\section*{How long does a logarithmic pixel remember a headlight?}

A pixel looks at a headlight in a night driving scene, and at time $t=0$ the headlight is switched off. The output takes a time $t_{\mathrm{off}}$ to settle at the level of the dark background. Does this time grow or shrink, and by how much, if the headlight is brighter, the background darker, the conversion gain higher, the chip warmer, or a constant current is added? We derive the step response, predict each answer from it, and then calculate.

\subsection*{Model and conventions}

The photodiode has its anode at the grounded substrate and its cathode at the sense node, whose voltage is $V$. An n-channel load transistor feeds this node from the supply. Its source is the node, its body is the substrate, and its gate is held at a fixed voltage $V_G$. The load current $I$ is counted positive into the node, the photodiode current positive out of it. The results rest on three premises.

\begin{enumerate}
\item The load stays in weak inversion and saturation, and its current follows the node voltage without delay:
\begin{equation}\label{eq:load}
I=I_s\exp\left(\frac{V_G}{nU_T}-\frac{V}{U_T}\right),\qquad U_T=\frac{kT}{q}.
\end{equation}
Here $I_s$ is a current scale, $n$ the slope factor, $k$ Boltzmann's constant, $T$ the temperature and $q$ the elementary charge.
\item The node capacitance $C$ is constant, so the conversion gain is $q/C$. The readout draws no current.
\item The current drawn from the node is independent of $V$ and jumps at $t=0$ from $I_0$ to $I_1$, both positive. The pixel is in steady state before the jump. All currents are noise-free mean values.
\end{enumerate}

In steady state the load current equals the drawn current. A steady-state calibration therefore converts $V(t)$ into $I(t)$, which is the current the pixel reports.

\subsection*{The step response}

Charge conservation at the node gives $C\,dV/dt=I-I_1$, and Eq.~\eqref{eq:load} gives $dI/dt=-(I/U_T)\,dV/dt$. Together they form the logistic equation
\begin{equation}\label{eq:logistic}
\frac{dI}{dt}=\frac{I\,(I_1-I)}{CU_T}.
\end{equation}
The parameters $I_s$, $n$ and $V_G$ have dropped out. For $y=1/I$, Eq.~\eqref{eq:logistic} becomes the linear equation $dy/dt=(1-I_1y)/(CU_T)$. Thus $y$ relaxes exponentially from $1/I_0$ to $1/I_1$, and
\begin{equation}\label{eq:step}
I(t)=\frac{I_1}{1+(I_1/I_0-1)\,e^{-t/\tau}},\qquad \tau=\frac{CU_T}{I_1}.
\end{equation}
The time constant is the capacitance divided by the load's conductance $I_1/U_T$ in the \emph{final} state. With $V_1$ the final voltage, the output is
\begin{equation}
V(t)=V_1+U_T\ln\left[1+(I_1/I_0-1)\,e^{-t/\tau}\right].
\end{equation}

We call the pixel settled once $|I_1/I-1|$ has fallen to a tolerance $\epsilon$. By Eq.~\eqref{eq:step} this happens at
\begin{equation}\label{eq:settle}
t_s=\tau\ln\frac{|I_1/I_0-1|}{\epsilon},
\end{equation}
provided that $|I_1/I_0-1|>\epsilon$.

\subsection*{Switching off and switching on}

With the headlight off, the node supplies the low current $I_L=I_b+I_d$, the sum of background photocurrent and dark current. The headlight adds $I_h$, giving the high current $I_H=I_L+I_h$. Write $r=I_H/I_L$. The two steady voltages differ by $\Delta V=U_T\ln r$, and Eq.~\eqref{eq:settle} gives
\begin{equation}\label{eq:off}
t_{\mathrm{off}}=\frac{CU_T}{I_L}\,\Lambda,\qquad
\Lambda=\ln\frac{I_h}{\epsilon\,(I_h+I_L)},
\end{equation}
\begin{equation}
t_{\mathrm{on}}=\frac{CU_T}{I_H}\,(\Lambda+\ln r),\qquad
\frac{t_{\mathrm{off}}}{t_{\mathrm{on}}}=\frac{r\Lambda}{\Lambda+\ln r}.
\end{equation}
Switching off is the slower step when $\Lambda>\ln r/(r-1)$. At fixed $\epsilon<1$ the ratio of the two times grows without bound as $r$ increases.

We also track the voltage signal per unit relative change of the background,
\begin{equation}\label{eq:sens}
S=\left|\frac{\partial V_1}{\partial\ln I_b}\right|=U_T\,\frac{I_b}{I_L},
\end{equation}
which measures the response to contrast in the dark scene.

Our reference is a model pixel with the assumed values $C$ = 5 fF, $I_h$ = 10 pA, $I_b$ = 9 fA and $I_d$ = 1 fA; all numbers below belong to this model. At $T$ = 300 K and $\epsilon$ = 0.1 we have $U_T$ = 25.9 mV, $r$ = 1001 and $\Lambda$ = 2.302. Switching on takes 0.119 ms. Switching off has $\tau$ = 12.9 ms and takes 29.8 ms, or 250 times as long. A frame read 10 ms after switch-off reports 1.85 times the true current $I_L$: the headlight leaves an afterimage.

\subsection*{Predictions by reasoning}

At fixed $\epsilon$, the logarithmic differential of Eq.~\eqref{eq:off} is
\begin{equation}\label{eq:response}
d\ln t_{\mathrm{off}}=d\ln C+d\ln T-(1+\delta)\,d\ln I_L+\delta\,d\ln I_h,
\qquad \delta=\frac{1}{r\Lambda}.
\end{equation}
The terms in $\delta$ come from $\Lambda$, and the reference pixel has $\delta$ = 0.0434 \%. We therefore predict finite changes by holding $\Lambda$ fixed. With primes marking the changed values,
\begin{equation}\label{eq:rule}
\frac{t'_{\mathrm{off}}}{t_{\mathrm{off}}}\approx\frac{C'}{C}\,\frac{T'}{T}\,\frac{I_L}{I'_L}.
\end{equation}
Each change below starts from the reference pixel.

\paragraph{(a) Headlight ten times brighter.}
The node starts at a lower voltage, but the load then conducts more and covers the extra distance quickly. As $I_0\to\infty$, Eq.~\eqref{eq:step} tends to $I_1/(1-e^{-t/\tau})$, which is finite at every $t>0$. Correspondingly $\Lambda<\ln(1/\epsilon)$, so no increase of $I_h$ lengthens the recovery by more than 0.0434 \%. We predict a positive change below this bound and a larger $\Delta V$.

\paragraph{(b) Background half as bright.}
The final conductance falls, so recovery slows. The dark current remains, so $I_L$ falls by less than half, from 10 to 5.50 fA. We predict a factor of 1.82 in $t_{\mathrm{off}}$.

\paragraph{(c) Conversion gain doubled.}
Halving $C$ halves the charge needed for each voltage increment while leaving the current at each voltage unchanged. The whole transient runs twice as fast. Neither $\Delta V$ nor $S$ contains $C$, so both keep their values.

\paragraph{(d) Warmer chip, dark current held fixed.}
Raise the temperature to $T'$ = 320 K at fixed $C$ and fixed currents. The conductance $I_L/U_T$ falls, and $t_{\mathrm{off}}$, $\Delta V$ and $S$ all grow by the factor $T'/T$ = 1.067.

\paragraph{(e) Warmer chip, dark current activated.}
Now let $I_d\propto\exp(-E_a/kT)$, with an assumed activation energy $E_a$ = 0.6 eV. The rising dark current opposes the rising $U_T$. Since $d\ln I_d/d\ln T=E_a/kT$, Eq.~\eqref{eq:response} gives
\begin{equation}
\frac{d\ln t_{\mathrm{off}}}{d\ln T}=1-(1+\delta)\,\frac{I_d}{I_L}\,\frac{E_a}{kT}.
\end{equation}
Warming speeds recovery when the dark fraction $I_d/I_L$ exceeds $kT/[(1+\delta)E_a]$, here 4.31 \%. The reference fraction is 10 \%, so the slope is negative, with the value −1.32. At 320 K the dark current is 4.27 fA, and Eq.~\eqref{eq:rule} predicts a factor of 0.804, a change of opposite sign to that in (d).

\paragraph{(f) Constant current added.}
Let a sink draw an assumed extra current of 30 fA from the node, with the headlight on or off. It adds to both $I_L$ and $I_H$ and raises the final conductance. We predict a factor of 0.250 in $t_{\mathrm{off}}$, together with a smaller $\Delta V$ and a smaller $S$.

\subsection*{Calculation}

The table compares the ratio $t'_{\mathrm{off}}/t_{\mathrm{off}}$ predicted by Eq.~\eqref{eq:rule} with the ratio calculated from Eq.~\eqref{eq:off}, including the change of $\Lambda$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & Predicted & Calculated & $t_{\mathrm{off}}$ (ms) & $\Delta V$ (mV) & $S$ (mV)\\
\hline
Reference & 1 & 1 & 29.75 & 178.6 & 23.3\\
(a) $10I_h$ & 1 & 1.0004 & 29.76 & 238.1 & 23.3\\
(b) $I_b/2$ & 1.8182 & 1.8185 & 54.10 & 194.0 & 21.2\\
(c) $C/2$ & 0.5000 & 0.5000 & 14.88 & 178.6 & 23.3\\
(d) warm, fixed $I_d$ & 1.0667 & 1.0667 & 31.73 & 190.5 & 24.8\\
(e) warm, activated $I_d$ & 0.8041 & 0.8040 & 23.92 & 182.7 & 18.7\\
(f) added sink & 0.2500 & 0.2497 & 7.43 & 142.8 & 5.8\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed. The calculated and predicted ratios differ by the factor $\Lambda'/\Lambda$, whose largest departure from unity is 0.130 \%, in case (f).

The curve for the ten times brighter headlight merges with the reference curve long before either settles at $t_{\mathrm{off}}$ = 29.8 ms: the pixel soon forgets how bright the headlight was. Each curve is the reported current of Eq.~\eqref{eq:step} at $T$ = 300 K, divided by its own final value $I_L$, with one change from the reference pixel at a time. The late decay is set by $\tau$, so it comes later with the darker background (b) and earlier with the halved capacitance (c) or the added 30 fA sink (f).

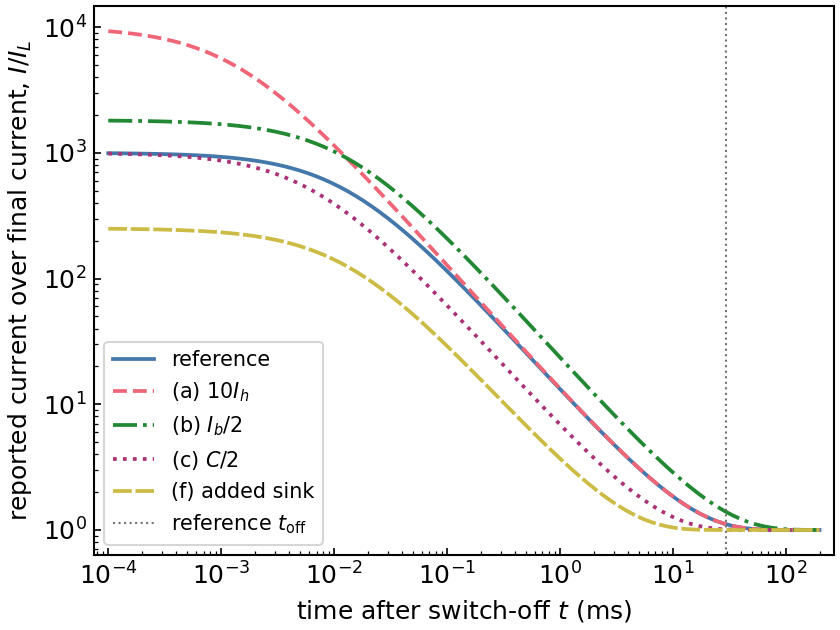

The last column shows the cost of speed. Combining Eq.~\eqref{eq:sens} with $\tau=CU_T/I_L$ gives
\begin{equation}
\frac{S}{\tau}=\frac{I_b}{C}.
\end{equation}
At fixed background and capacitance, a change that shortens $\tau$ reduces the contrast signal by the same factor, as in (e) and (f). Lowering the capacitance, as in (c), shortens the afterimage and preserves the contrast signal.